# Appendix. The Kirkwood friction formula and the plateau problem

## A.1 Premises and conventions

A particle of mass $M$, position $\mathbf r$ and momentum $\mathbf P$ moves in a fluid of atoms with masses $m_i$, momenta $\mathbf p_i$ and total mass $M_f=\sum_i m_i$. The system fills a three-dimensional periodic box and follows the classical dynamics generated by

$$H=\frac{P^2}{2M}+\sum_i\frac{p_i^2}{2m_i}+U .$$

The potential energy $U$ is a smooth function of the positions and is unchanged by a common translation of all of them. The total momentum $\mathbf P+\mathbf P_f$, with $\mathbf P_f=\sum_i\mathbf p_i$, is therefore conserved. The force on the particle is $\mathbf F=\dot{\mathbf P}=-\partial U/\partial\mathbf r$. Three premises are used.

1. Averages $\langle\cdots\rangle$ are canonical at temperature $T$ and restricted to zero total momentum, and $\langle F^2\rangle$ is finite and nonzero.
2. The autocorrelation function of $\mathbf P$ tends to zero at long times.
3. The memory kernel $K(t)$ defined in Section A.3 has a positive time integral, and $\int_0^\infty(1+s)\,|K(s)|\,ds$ is finite.

In the unrestricted canonical ensemble $\mathbf P$ and $\mathbf P_f$ are independent Gaussian vectors with variances $Mk_BT$ and $M_fk_BT$ per component. Imposing $\mathbf P_f=-\mathbf P$ gives $\mathbf P$ the weight $\exp[-P^2/(2Mk_BT)-P^2/(2M_fk_BT)]$. This is again a Gaussian, with

$$\langle P^2\rangle=3\mu k_BT,\qquad \mu=\frac{MM_f}{M+M_f}. \tag{A1}$$

The same reduced mass $\mu$ relates $\mathbf P$ to the velocity of the particle relative to the centre of mass of the fluid:

$$\mathbf u=\frac{\mathbf P}{M}-\frac{\mathbf P_f}{M_f}=\frac{\mathbf P}{\mu}.$$

A vector function $\mathbf A$ of the phase point evolves as $\mathbf A(t)=e^{Lt}\mathbf A$, where the Liouville operator is defined by $\dot{\mathbf A}=L\mathbf A$. A symbol without a time argument denotes the value at $t=0$. We use the scalar product $(\mathbf A,\mathbf B)=\langle\mathbf A\cdot\mathbf B\rangle$. The ensemble is stationary, so $(\mathbf A(t),\mathbf B(t))$ does not depend on $t$, and differentiation gives

$$(L\mathbf A,\mathbf B)=-(\mathbf A,L\mathbf B). \tag{A2}$$

The choice $\mathbf A=\mathbf B=\mathbf P$ shows that $(\mathbf P,\mathbf F)=0$.

## A.2 The running integral and its long-time limit

Define the normalised momentum correlation, the force correlation and Kirkwood's running integral by

$$C(t)=\frac{(\mathbf P,\mathbf P(t))}{3\mu k_BT},\qquad \phi(t)=\frac{(\mathbf F,\mathbf F(t))}{3k_BT},$$

$$\zeta_K(t)=\int_0^t\phi(s)\,ds=\frac{1}{3k_BT}\int_0^t\langle\mathbf F(0)\cdot\mathbf F(s)\rangle\,ds. \tag{A3}$$

By (A1), $C(0)=1$. Stationarity and the Cauchy–Schwarz inequality give $|C(t)|\le1$ and $|\phi(t)|\le\phi(0)$.

The first derivative of $C$ is $(\mathbf P,\mathbf F(t))/(3\mu k_BT)$, which vanishes at $t=0$. The second derivative contains $(\mathbf P,L\mathbf F(t))$, which equals $-(\mathbf F,\mathbf F(t))$ by (A2). Hence $\mu\ddot C=-\phi$, and one integration yields

$$\zeta_K(t)=-\mu\,\dot C(t)=-\frac{(\mathbf P,\mathbf F(t))}{3k_BT}. \tag{A4}$$

The running integral is thus proportional to the slope of a bounded function. To find its limit, apply Taylor's theorem to $C(t+h)$ with $h>0$ and use $|\ddot C|\le\phi(0)/\mu$:

$$|\zeta_K(t)|\le\frac{\mu}{h}\,|C(t+h)-C(t)|+\frac{h}{2}\,\phi(0).$$

At fixed $h$ the first term tends to zero as $t\to\infty$, by premise 2. The second term can then be made arbitrarily small by the choice of $h$. Together with the time integral of (A4), this gives

$$\lim_{t\to\infty}\zeta_K(t)=0,\qquad \int_0^\infty\zeta_K(t)\,dt=\mu. \tag{A5}$$

For every finite $\mu$, the integral of the force autocorrelation function over all times vanishes. The plateau problem is to determine whether, and at which finite times, $\zeta_K(t)$ nevertheless gives the friction coefficient.

## A.3 The friction coefficient

To define the friction coefficient, we split the force into a part that is linear in the past velocities and a part that is uncorrelated with the initial momentum. Introduce the Mori projectors

$$\Pi\mathbf A=\mathbf P\,\frac{(\mathbf P,\mathbf A)}{(\mathbf P,\mathbf P)},\qquad Q=1-\Pi,$$

and the projected force $\mathbf R(t)=e^{QLt}\mathbf F$. Its initial value $\mathbf F$ is orthogonal to $\mathbf P$, and so is its derivative $QL\mathbf R(t)$. Therefore $(\mathbf P,\mathbf R(t))=0$ for all $t$. The memory kernel and the friction coefficient are

$$K(t)=\frac{(\mathbf F,\mathbf R(t))}{3k_BT},\qquad \zeta=\int_0^\infty K(s)\,ds. \tag{A6}$$

Since $\mathbf R(0)=\mathbf F$, the kernel starts at $K(0)=\phi(0)$.

The derivative of $e^{L(t-s)}e^{QLs}$ with respect to $s$ is $-e^{L(t-s)}\,\Pi L\,e^{QLs}$. Integration from $0$ to $t$ gives the Dyson identity

$$e^{Lt}=e^{QLt}+\int_0^t e^{L(t-s)}\,\Pi L\,e^{QLs}\,ds.$$

Apply it to $\mathbf F$. By (A1) and (A2),

$$\Pi L\mathbf R(s)=-\mathbf P\,\frac{(\mathbf F,\mathbf R(s))}{3\mu k_BT}=-K(s)\,\mathbf u,$$

and $e^{L(t-s)}$ turns $\mathbf u$ into $\mathbf u(t-s)$. The result is the generalised Langevin equation

$$\mathbf F(t)=-\int_0^tK(s)\,\mathbf u(t-s)\,ds+\mathbf R(t). \tag{A7}$$

For a constant relative velocity the first term tends to $-\zeta\mathbf u$ at long times, which identifies $\zeta$ as the friction coefficient.

Take the scalar product of (A7) with $\mathbf P$. The projected force drops out, and $(\mathbf P,\mathbf u(t-s))=3k_BT\,C(t-s)$. With (A4) we obtain

$$\zeta_K(t)=-\mu\,\dot C(t)=\int_0^tK(s)\,C(t-s)\,ds. \tag{A8}$$

The running integral differs from $\int_0^tK(s)\,ds$ through the factor $C(t-s)$, which describes the relaxation of the momentum.

For $z>0$ write $\hat f(z)=\int_0^\infty e^{-zt}f(t)\,dt$. The transform of (A8) is $\hat\zeta_K=\mu(1-z\hat C)=\hat K\hat C$, and (A3) gives $\hat\phi=z\hat\zeta_K$. Solving these relations, we find

$$\hat C(z)=\frac{1}{z+\hat K(z)/\mu},\qquad \hat\phi(z)=\frac{z\,\hat K(z)}{z+\hat K(z)/\mu}. \tag{A9}$$

As $z\to0$, premise 3 gives $\hat K\to\zeta$, so that $\hat C\to\mu/\zeta$ and $\hat\phi\to0$. The Green–Kubo diffusion coefficient of the particle relative to the fluid therefore obeys the Einstein relation

$$D=\lim_{z\to0}\frac13\int_0^\infty e^{-zt}\langle\mathbf u(0)\cdot\mathbf u(t)\rangle\,dt=\frac{k_BT}{\mu}\,\hat C(0)=\frac{k_BT}{\zeta}. \tag{A10}$$

## A.4 Exponential decay of the running integral

Define the correlation time $\tau_c$ of the projected force, the momentum relaxation time $\tau_B$ and two pure numbers:

$$\tau_c=\frac1\zeta\int_0^\infty s\,|K(s)|\,ds,\qquad \tau_B=\frac\mu\zeta,$$

$$\varepsilon=\frac{\tau_c}{\tau_B},\qquad a=\frac1\zeta\int_0^\infty|K(s)|\,ds .$$

All four are finite by premise 3, and $a=1$ for a non-negative kernel. Let $G(t)=\int_t^\infty K(s)\,ds$ be the part of the friction not yet accumulated at time $t$, so that $G(0)=\zeta$ and $\dot G=-K$. It satisfies

$$|G(t)|\le\frac{\zeta\tau_c}{t},\qquad \int_0^\infty|G(t)|\,dt\le\zeta\tau_c. \tag{A11}$$

The first inequality follows from $s/t\ge1$ in the range of integration. The second follows by exchanging the order of the two integrations.

**Step 1: the momentum correlation.** Integrate (A8) from $0$ to $t$, exchange the integrations, and use $\int_0^{t-s}K(s')\,ds'=\zeta-G(t-s)$. This gives

$$C(t)+\frac{1}{\tau_B}\int_0^tC(s)\,ds=1+\delta(t),\qquad \delta(t)=\frac1\mu\int_0^tG(t-s)\,C(s)\,ds.$$

From $|C|\le1$ and (A11), $|\delta(t)|\le\zeta\tau_c/\mu=\varepsilon$. The equation is a linear first-order differential equation for $\int_0^tC\,ds$, with integrating factor $e^{t/\tau_B}$. Solving it and differentiating the solution, we find

$$C(t)=e^{-t/\tau_B}+\delta(t)-\frac{1}{\tau_B}\int_0^te^{-(t-s)/\tau_B}\,\delta(s)\,ds.$$

Each of the last two terms is at most $\varepsilon$ in magnitude, so

$$\left|C(t)-e^{-t/\tau_B}\right|\le2\varepsilon. \tag{A12}$$

**Step 2: the running integral.** Put $K=-\dot G$ in (A8), integrate by parts, and replace $\dot C$ by $-\zeta_K/\mu$:

$$\zeta_K(t)=\zeta\,C(t)-G(t)+\frac1\mu\int_0^tG(s)\,\zeta_K(t-s)\,ds. \tag{A13}$$

Equation (A8) and $|C|\le1$ imply $|\zeta_K|\le a\zeta$. By (A11), the last term of (A13) is then at most $a\varepsilon\zeta$ in magnitude.

**Step 3: the combined bound.** Inserting (A11) and (A12) in (A13) gives, for all $t>0$,

$$\left|\frac{\zeta_K(t)}{\zeta}-e^{-\zeta t/\mu}\right|\le\frac{\tau_c}{t}+(2+a)\,\varepsilon. \tag{A14}$$

For $t\gg\tau_c$ and $(2+a)\varepsilon\ll1$ we therefore have

$$\boxed{\;\frac{1}{3k_BT}\int_0^t\langle\mathbf F(0)\cdot\mathbf F(s)\rangle\,ds\simeq\zeta\,e^{-\zeta t/\mu}\;} \tag{A15}$$

with an error that is small compared with $\zeta$ and is bounded by (A14). The right-hand side tends to zero and has the area $\mu$, in agreement with both statements of (A5).

## A.5 The plateau and Kirkwood's formula

Since $0\le1-e^{-x}\le x$ for $x\ge0$, the bound (A14) implies

$$\left|\frac{\zeta_K(t)}{\zeta}-1\right|\le\frac{\tau_c}{t}+\frac{t}{\tau_B}+(2+a)\,\varepsilon. \tag{A16}$$

The first term accounts for the memory that has not yet decayed, and the second for the relaxation of the momentum. Their product is $\varepsilon$, so at fixed $a$ all three terms are small when the first two are. This gives Kirkwood's formula together with its window of validity:

$$\boxed{\;\zeta\simeq\frac{1}{3k_BT}\int_0^t\langle\mathbf F(0)\cdot\mathbf F(s)\rangle\,ds,\qquad \tau_c\ll t\ll\frac{\mu}{\zeta}\;} \tag{A17}$$

The right-hand side of (A16) is smallest at the geometric mean $t=\sqrt{\tau_c\tau_B}$, where it equals $2\sqrt\varepsilon+(2+a)\varepsilon$.

The formula can also be stated as an ordered limit. Consider a sequence of systems with $\mu\to\infty$ in which $\tau_c$ stays bounded and the kernels converge, in the norm $\int_0^\infty|K|\,ds$, to a limiting kernel with positive integral $\zeta$. Then $\varepsilon\to0$, and (A12) shows that $C\to1$ uniformly on every finite time interval. By (A8), $\zeta_K(t)$ tends to the integral of the limiting kernel from $0$ to $t$. Comparison with (A5) gives

$$\lim_{t\to\infty}\,\lim_{\mu\to\infty}\zeta_K(t)=\zeta,\qquad \lim_{\mu\to\infty}\,\lim_{t\to\infty}\zeta_K(t)=0. \tag{A18}$$

Because $\mu$ is smaller than both $M$ and $M_f$, the limit $\mu\to\infty$ requires both masses to diverge. Enlarging the fluid around a given particle leads to $\mu\to M$. Pinning the particle in a given fluid, which is the limit $M\to\infty$, leads to $\mu\to M_f$. In that case $\mathbf P=-\mathbf P_f$ still fluctuates, and (A15) decays on the time $M_f/\zeta$ in which the fluid exchanges its momentum with the pinned particle.

## A.6 Necessary conditions for a plateau

The bound (A16) provides a sufficient condition. To obtain necessary ones, define a plateau of tolerance $\eta$, with $0<\eta<1$, as an interval $t_1\le t\le t_2$ on which $|\zeta_K/\zeta-1|\le\eta$. Introduce also the time

$$\tau_0=\frac{\zeta}{K(0)}=\frac{3k_BT\,\zeta}{\langle F^2\rangle}.$$

**Onset.** From $|\phi|\le K(0)$ it follows that $\zeta_K(t)\le\zeta t/\tau_0$. A plateau cannot begin before $t_1=(1-\eta)\tau_0$.

**Length.** By (A4), the integral of $\zeta_K$ over the interval is $\mu[C(t_1)-C(t_2)]$, which is at most $2\mu$. On a plateau the same integral is at least $(1-\eta)\zeta(t_2-t_1)$. Hence $t_2-t_1\le2\tau_B/(1-\eta)$.

**Height.** The Cauchy–Schwarz inequality applied to the last form in (A4) gives $|\zeta_K|\le\sqrt{\langle P^2\rangle\langle F^2\rangle}/(3k_BT)=\sqrt{\mu K(0)}$, that is,

$$\frac{|\zeta_K(t)|}{\zeta}\le\sqrt{\frac{\tau_B}{\tau_0}}. \tag{A19}$$

If $\tau_B<\tau_0$, the running integral stays below $\zeta$ at all times, whatever the shape of the kernel. No plateau with a tolerance below $1-\sqrt{\tau_B/\tau_0}$ then exists.

The function $\zeta_K(t)$ determines $\zeta$ even in this case. Suppose that $t\,\zeta_K(t)$ is absolutely integrable. By (A5) and the transform of (A8),

$$\int_0^\infty\frac{1-e^{-zt}}{z}\,\zeta_K(t)\,dt=\frac{\mu-\hat\zeta_K(z)}{z}=\mu\,\hat C(z).$$

Letting $z\to0$, with dominated convergence on the left and (A9) on the right, gives

$$\int_0^\infty t\,\zeta_K(t)\,dt=\frac{\mu^2}{\zeta}. \tag{A20}$$

This relation requires no separation between $\tau_c$ and $\tau_B$.

## A.7 Solution for an exponential kernel

As a model, take

$$K(t)=\frac{\zeta}{\tau_c}\,e^{-t/\tau_c}, \tag{A21}$$

for which $a=1$, $\tau_0=\tau_c$, and $\tau_c$ agrees with its definition in Section A.4. Write the convolution in (A8) as $\int_0^tK(t-s)C(s)\,ds$ and differentiate. This gives $\dot\zeta_K=(\zeta C-\zeta_K)/\tau_c$, and with $\zeta_K=-\mu\dot C$,

$$\ddot C+\frac{\dot C}{\tau_c}+\frac{C}{\tau_c\tau_B}=0,\qquad C(0)=1,\quad\dot C(0)=0. \tag{A22}$$

The quantity $C^2+\tau_c\tau_B\dot C^2$ starts at 1 and has the derivative $-2\tau_B\dot C^2\le0$. The model therefore respects $|C|\le1$ and the height bound (A19), which here reads $|\zeta_K|/\zeta\le\varepsilon^{-1/2}$.

Being proportional to $\dot C$, the running integral obeys the same differential equation, with $\zeta_K(0)=0$ and $\dot\zeta_K(0)=\zeta/\tau_c$. The trial solution $e^{-\lambda t}$ gives the rates

$$\lambda_\pm=\frac{1\pm\sqrt{1-4\varepsilon}}{2\tau_c}.$$

**Real rates, $\varepsilon<1/4$.** With $v=\sqrt{1-4\varepsilon}$, the initial conditions select

$$\frac{\zeta_K(t)}{\zeta}=\frac{e^{-\lambda_-t}-e^{-\lambda_+t}}{v}=\frac2v\,e^{-t/2\tau_c}\sinh\frac{vt}{2\tau_c}. \tag{A23}$$

For small $\varepsilon$ we have $\lambda_+\tau_c=1+O(\varepsilon)$, $\lambda_-\tau_B=1+\varepsilon+O(\varepsilon^2)$ and $1/v=1+O(\varepsilon)$. The fast exponential describes the rise on the time $\tau_c$, and the slow one reproduces (A15). The derivative vanishes where $\tanh(vt/2\tau_c)=v$. There the hyperbolic sine equals $v/(2\sqrt\varepsilon)$, so the maximum is given by

$$t_*=\frac{2\tau_c}{v}\operatorname{artanh}v,\qquad \frac{\zeta_K(t_*)}{\zeta}=\frac{1}{\sqrt\varepsilon}\exp\!\left(-\frac{\operatorname{artanh}v}{v}\right). \tag{A24}$$

**Complex rates, $\varepsilon>1/4$.** With $w=\sqrt{4\varepsilon-1}$, the substitution $v=iw$ gives

$$\frac{\zeta_K(t)}{\zeta}=\frac2w\,e^{-t/2\tau_c}\sin\frac{wt}{2\tau_c}. \tag{A25}$$

The first and highest maximum lies at

$$t_*=\frac{2\tau_c}{w}\arctan w,\qquad \frac{\zeta_K(t_*)}{\zeta}=\frac{1}{\sqrt\varepsilon}\exp\!\left(-\frac{\arctan w}{w}\right). \tag{A26}$$

The running integral first changes sign at $t_z=2\pi\tau_c/w$. A time shift by $t_z$ multiplies (A25) by $-e^{-\pi/w}$, so the first minimum lies at $t_*+t_z$ and has the value $-e^{-\pi/w}\zeta_K(t_*)$.

## A.8 Numerical illustration: a model of Cs⁺ in water

Take an ion of mass 132.9 amu in a box of 500 water molecules, each of mass 18.02 amu, at a temperature of 300 K. We assume the exponential kernel (A21), with an assumed correlation time $\tau_c$ of 0.2 ps and an assumed diffusion coefficient $D$ of 2 × 10⁻⁹ m²/s. All results below are those of this model.

The fluid mass is 9010 amu, and (A1) gives a reduced mass of 131.0 amu. By (A10) the friction coefficient is 2.07 × 10⁻¹² kg/s. The momentum relaxation time $\tau_B=\mu/\zeta$ is then 0.105 ps, and the ratio $\varepsilon$ is 1.90.

Since $\tau_B$ is shorter than $\tau_c$, the window in (A17) is empty. The height bound (A19) already restricts $\zeta_K/\zeta$ to at most 0.725. A larger box does not open the window: as $M_f\to\infty$ at fixed kernel, $\varepsilon$ decreases to $\zeta\tau_c/M$, which is 1.88 and still exceeds 1.

Because $\varepsilon>1/4$, the running integral follows (A25). By (A26) the ratio $\zeta_K/\zeta$ peaks at 0.454 after 0.187 ps. It crosses zero at 0.488 ps and falls to a minimum of −0.134 at 0.675 ps. Reading the peak as a plateau would give less than half of the model's friction coefficient, and through (A10) it would overestimate $D$ by a factor of 2.20.

The role of the reduced mass is isolated by pinning the ion in the same box, with the kernel assumed unchanged. Then $\mu=M_f$, the time $\tau_B$ becomes 7.22 ps, and $\varepsilon$ becomes 0.0277, which is below $1/4$. By (A24), $\zeta_K/\zeta$ now reaches 0.925 at 0.748 ps. The table compares (A25) for the mobile ion and (A23) for the pinned ion with the exponential law (A15), each with its own $\tau_B$.

| $t/\tau_c$ | Mobile: $\zeta_K/\zeta$ | Mobile: $e^{-t/\tau_B}$ | Pinned: $\zeta_K/\zeta$ | Pinned: $e^{-t/\tau_B}$ |
|---|---|---|---|---|
| 1 | 0.453 | 0.149 | 0.629 | 0.973 |
| 2 | 0.154 | 0.022 | 0.850 | 0.946 |
| 3 | -0.114 | 0.003 | 0.916 | 0.920 |
| 5 | 0.009 | 0 | 0.911 | 0.871 |
| 10 | 0.002 | 0 | 0.797 | 0.758 |

For the pinned ion, the entries from $t=3\tau_c$ onward agree with the exponential law to better than one part in ten. For the mobile ion, the running integral is negative at $t=3\tau_c$ and oscillates about zero without forming a plateau. Its friction coefficient follows instead from the first moment: integration of $t\,\zeta_K(t)$ with (A25) gives 13.8 amu ps, and (A20) returns 2.07 × 10⁻¹² kg/s, the value of $\zeta$ that entered the kernel.

The mobile and the pinned ion are compared in the figure, which shows $\zeta_K(t)/\zeta$ for the same kernel, with $\tau_c$ = 0.2 ps, together with the exponential law (A15) for each. For the pinned ion ($\varepsilon$ = 0.0277) the ratio rises to 0.925 within a few $\tau_c$ and then decays slowly, close to the exponential law, so that it forms an approximate, sloping plateau. For the mobile ion ($\varepsilon$ = 1.90) the momentum relaxes before the memory has decayed: the ratio reaches only 0.454, departs from the exponential law and dies out in a damped oscillation about zero.

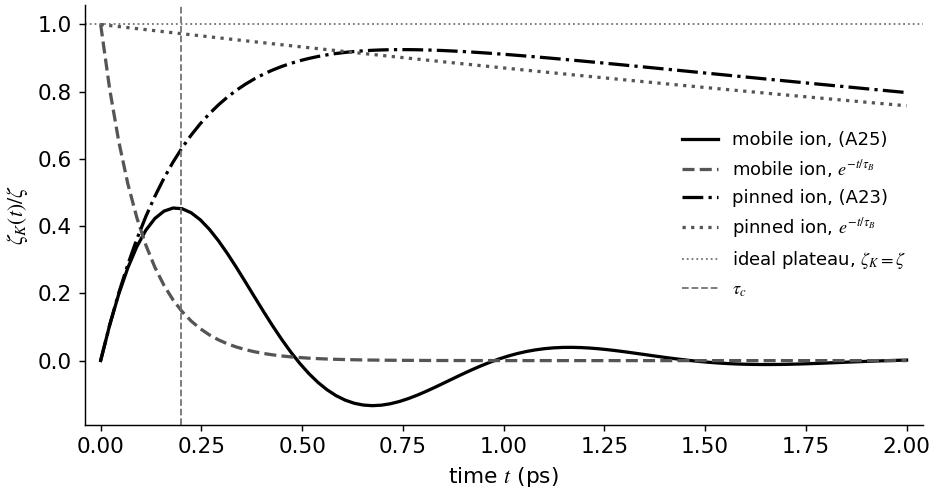

